## Amplitude ratio of a mode-localised cantilever pair

**Model.** Two silicon cantilevers carry equal tip masses $m$. The beams and the film are massless, and damping is absent. Cantilever 1 is bare, with tip stiffness $k>0$. Cantilever 2 carries a gold film that raises its stiffness to $k+\delta k$. The common overhang is reduced to a spring $k_c>0$ between the tip displacements $x_1$ and $x_2$; apart from this coupling the roots are rigidly clamped. Free harmonic motion at angular frequency $\omega$ obeys

$$(k+k_c-m\omega^2)x_1=k_cx_2,\qquad (k+\delta k+k_c-m\omega^2)x_2=k_cx_1 .$$

**Closed solution.** Let $r=x_1/x_2$ and $d=\delta k/(2k_c)$. The two equations give

$$m\omega^2=k+k_c-\frac{k_c}{r}=k+\delta k+k_c-k_cr ,$$

hence $r-1/r=2d$, or $r^2-2dr-1=0$. The in-phase mode has the positive root

$$r=d+\sqrt{1+d^2}.$$

At $\delta k=0$ this mode has $r=1$ and $\omega_0=\sqrt{k/m}$. In general,

$$\frac{\omega}{\omega_0}=\sqrt{1+\frac{k_c}{k}\left(1-\frac1r\right)} .$$

Define $G$ as the fractional change of $r$ divided by that of $\omega$, both measured from $\delta k=0$. Since $(\omega/\omega_0)^2-1=(k_c/k)(r-1)/r$, factoring the left side gives, for $\delta k\neq0$,

$$G=\frac{r-1}{\omega/\omega_0-1}=\frac{k}{k_c}\,r\left(1+\frac{\omega}{\omega_0}\right).$$

**General statement for small loading.** To first order in $\delta k$, the ratio changes by the fraction $\delta k/(2k_c)$ and the frequency by $\delta k/(4k)$. Their quotient is

$$G_0=\frac{2k}{k_c},$$

which is also the limit of the closed form as $\delta k\to0$. For $\delta k>0$, both $r>1$ and $\omega>\omega_0$, so $G>G_0$.

**Stiffness of the coated beam.** Both beams have length $L=$ 200 µm, width $b=$ 20 µm and silicon thickness $h=$ 2 µm. Unstressed gold of thickness $t$ covers the upper and lower faces of cantilever 2 along its full length. The layers are perfectly bonded, bend as an Euler–Bernoulli beam and carry uniaxial stress. Both crystals are taken to have a cube axis along the beam, for which

$$E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .$$

The compiled values of $C_{11}$ and $C_{12}$ are 165.64 and 63.94 GPa for Si (Oses 2018), and 192.44 and 162.98 GPa for Au (Blaschke). They give $E_{\rm Si}=$ 130 GPa and $E_{\rm Au}=$ 43.0 GPa. Integrating $Ey^2$ over the cross-section and using the tip stiffness $3EI/L^3$ yields

$$k=\frac{E_{\rm Si}bh^3}{4L^3},\qquad \delta k=\frac{E_{\rm Au}b\,[(h+2t)^3-h^3]}{4L^3}.$$

**Numbers.** Here $k=$ 0.650 N/m. With an assumed coupling $k_c=$ 0.005 N/m, the small-loading factor is $G_0=$ 260. Two film thicknesses give the following model results.

| Quantity | Thinner film | Thicker film |
|---|---:|---:|
| $t$ per face (nm) | 5 | 20 |
| $\delta k$ (N/m) | 0.00324 | 0.0132 |
| $d$ | 0.324 | 1.32 |
| $r$, closed form | 1.38 | 2.97 |
| $r$, first order $(1+d)$ | 1.32 | 2.32 |
| $\omega/\omega_0-1$ | 0.00105 | 0.00255 |
| $G$ | 358 | 773 |
| $G/G_0$ | 1.38 | 2.97 |

The last row equals $r(1+\omega/\omega_0)/2$. It measures the departure from the small-loading statement, and it is larger for the thicker film.

The departure of $G$ from the small-loading value $G_0$ is plotted against the gold thickness $t$ per face, with the beam dimensions held fixed and $k_c=$ 0.005 N/m. The closed form starts at $G_0=$ 260 for the bare beam and rises with increasing slope, reaching 773 at $t=$ 20 nm.

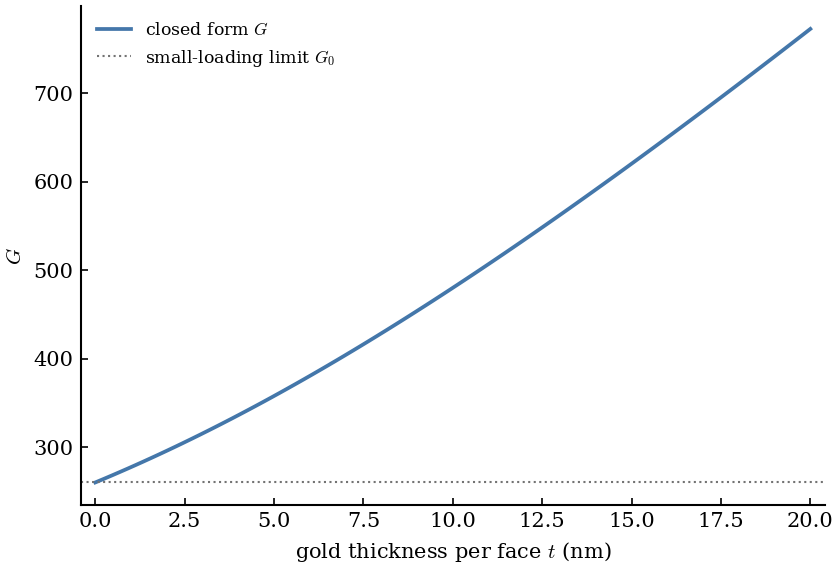

